# Sine-driven filament growth: notes in the margin

**The question.** A Cu filament grows through SiO₂ under $V=V_p\sin\omega t$. How does the switching time respond if one changes the amplitude, the frequency, the dc offset or the temperature?

**Beside "one-way switching rate".** Let $x$ be the filament length divided by the gap, with $x=0$ at the start and $x=1$ at switching. Positive $V$ drives growth, reverse dissolution is set to zero, and the rate does not depend on $x$:

$$\frac{dx}{dt}=\frac{1}{\tau_0}e^{V/V_0},\qquad \tau_0=t_a e^{E_a/kT},\qquad V_0=\frac{kT}{aq}.$$

This describes a hopping barrier $E_a-aqV$, with $q$ the elementary charge. The model takes the assumed values $E_a=$ 0.8 eV, $a=$ 0.3 and $t_a=$ 10⁻¹² s, so the numbers below are the model's. At 300 K and $V_p=$ 1.0 V, $V_0=$ 0.0862 V and $z=V_p/V_0=$ 11.6.

**Beside "average over a cycle".** The average is taken over the rate, not over the voltage, whose mean is zero:

$$\frac1{2\pi}\int_0^{2\pi}e^{z\sin\theta}\,d\theta=I_0(z),\qquad \bar t=\frac{\tau_0}{I_0(z)}.$$

Here $I_0$ is the modified Bessel function. The negative half cycles still add growth, but their share of the total is 2.1 × 10⁻⁶. The model gives $\bar t=$ 2.12 ms.

**Beside "for large $z$".** Measure the phase $\varphi$ from the crest and put $\varphi=s/\sqrt z$. Then

$$\sqrt z\,e^{-z}I_0(z)=\frac1{2\pi}\int_{-\pi\sqrt z}^{\pi\sqrt z}e^{-z[1-\cos(s/\sqrt z)]}\,ds\;\longrightarrow\;\frac1{2\pi}\int_{-\infty}^{\infty}e^{-s^2/2}\,ds=\frac1{\sqrt{2\pi}}.$$

The limit may be taken inside the integral because $1-\cos\varphi\ge 2\varphi^2/\pi^2$ for $|\varphi|\le\pi$, which bounds the integrand by $e^{-2s^2/\pi^2}$. The dc time at $V_p$ is $\tau_0e^{-z}$, so

$$\frac{\bar t}{t_{dc}}=\frac{e^z}{I_0(z)}\sim\sqrt{2\pi z}.$$

In the model the ratio is 8.44, and $\sqrt{2\pi z}$ is 8.54.

Against the full ratio $e^z/I_0(z)$, the large-$z$ form $\sqrt{2\pi z}$ starts too low, at 0 instead of 1, then crosses to slightly too high. Both are plotted over $z$, which is the only parameter they contain. The gap between them has become small at the model's $z=$ 11.6, marked by the vertical line.

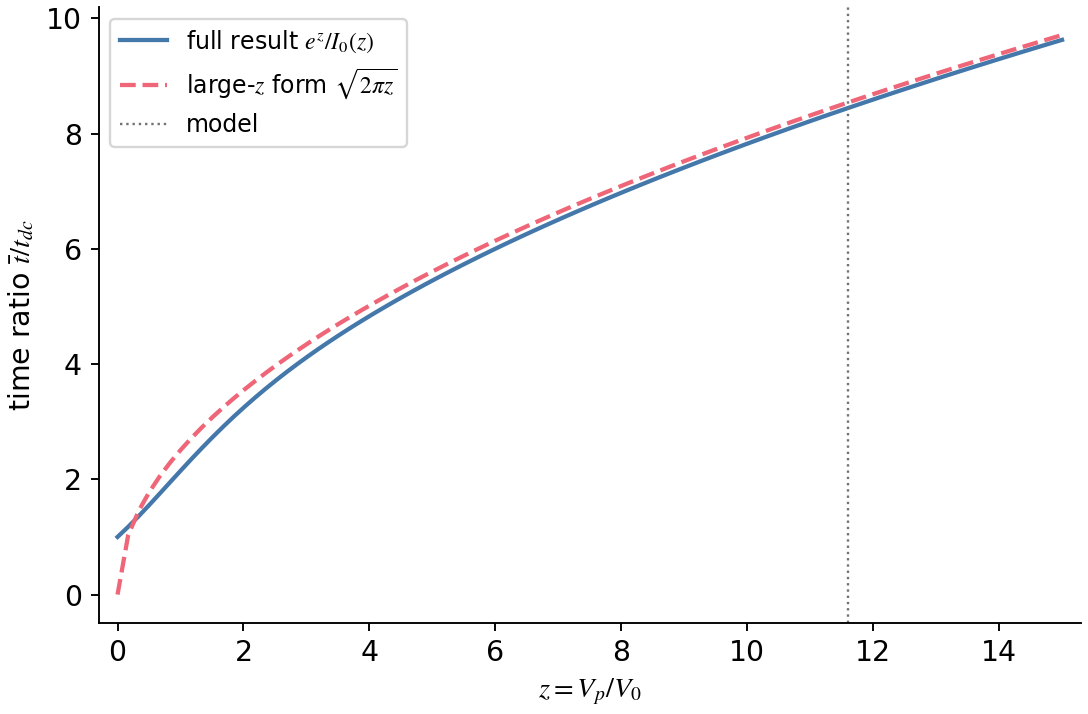

## Change 1: amplitude times 1.1

**Reasoning.** Pairing the phases $\theta$ and $\theta+\pi$ turns the integrand into $2\cosh(z\sin\theta)$, which grows with $z$ wherever $\sin\theta\neq0$. The time must fall. With $r$ the amplitude factor, the crest rate gains $e^{(r-1)z}$, while the crest's effective width shrinks by $1/\sqrt r$. The large-$z$ forecast is therefore

$$\frac{\bar t_{new}}{\bar t}\approx\sqrt r\,e^{-(r-1)z}=\text{0.329}.$$

**Calculation.** The Bessel law gives $I_0(z)/I_0(rz)=$ 0.329.

## Change 2: frequency doubled

**Reasoning.** $I_0(z)$ contains no $\omega$. Twice as many crests arrive, each lasting half as long, so $\bar t$ stays put. What can move is the actual completion time, which depends on where in a cycle $x$ reaches 1.

**Calculation.** Let $P$ be the original period. After $n$ full periods $x=nP/\bar t$. If $n$ is the largest integer for which this does not exceed 1, both $\bar t$ and the actual completion lie in $[nP,(n+1)P)$. Halving the period divides this interval into two, and the new completion lies in the half that contains $\bar t$. Old and new completion thus differ by less than $P$. For $P=$ 0.01 ms the shift is below 0.47 percent of $\bar t$, with either sign possible.

## Change 3: a dc offset of 50 mV

**Reasoning.** A positive offset $V_b$ multiplies the rate by $e^{V_b/V_0}$ at every phase, so the time falls. Added to the amplitude instead, the same voltage acts in full at the crest alone. The offset should win.

**Calculation.** The offset multiplies the time by $e^{-V_b/V_0}=$ 0.560. The larger amplitude multiplies it by $I_0(z)/I_0(z+V_b/V_0)=$ 0.574. The order holds for every $V_b>0$, because

$$\frac{d\ln I_0}{dz}=\frac{I_1(z)}{I_0(z)}<1:$$

this quotient is the mean of $\sin\theta$ weighted by the rate.

## Change 4: from 300 K to 310 K

**Reasoning.** Two effects compete. Heating shortens $\tau_0$, but it also raises $V_0$ and so lowers $z$. The barrier decides: if it stays positive even at the crest, $E_a>aqV_p$, every hop is thermally activated and heating must shorten the time.

**Calculation.** With $\beta=1/kT$,

$$\frac{d\ln\bar t}{d\beta}=E_a-aqV_p\frac{I_1(z)}{I_0(z)}\equiv E_{\rm eff}.$$

$E_{\rm eff}$ is the rate-weighted mean barrier, here 0.513 eV at the starting temperature. Holding it fixed forecasts a time factor $e^{E_{\rm eff}\Delta\beta}=$ 0.527; the full law, with both $\tau_0$ and $V_0$ updated, gives 0.527.

Under dc at $V_p$ the barrier is $E_a-aqV_p$, which is smaller than $E_{\rm eff}$ because $I_1<I_0$. The same heating therefore shortens the dc time less, by the factor 0.536, and the ratio $\bar t/t_{dc}$ falls.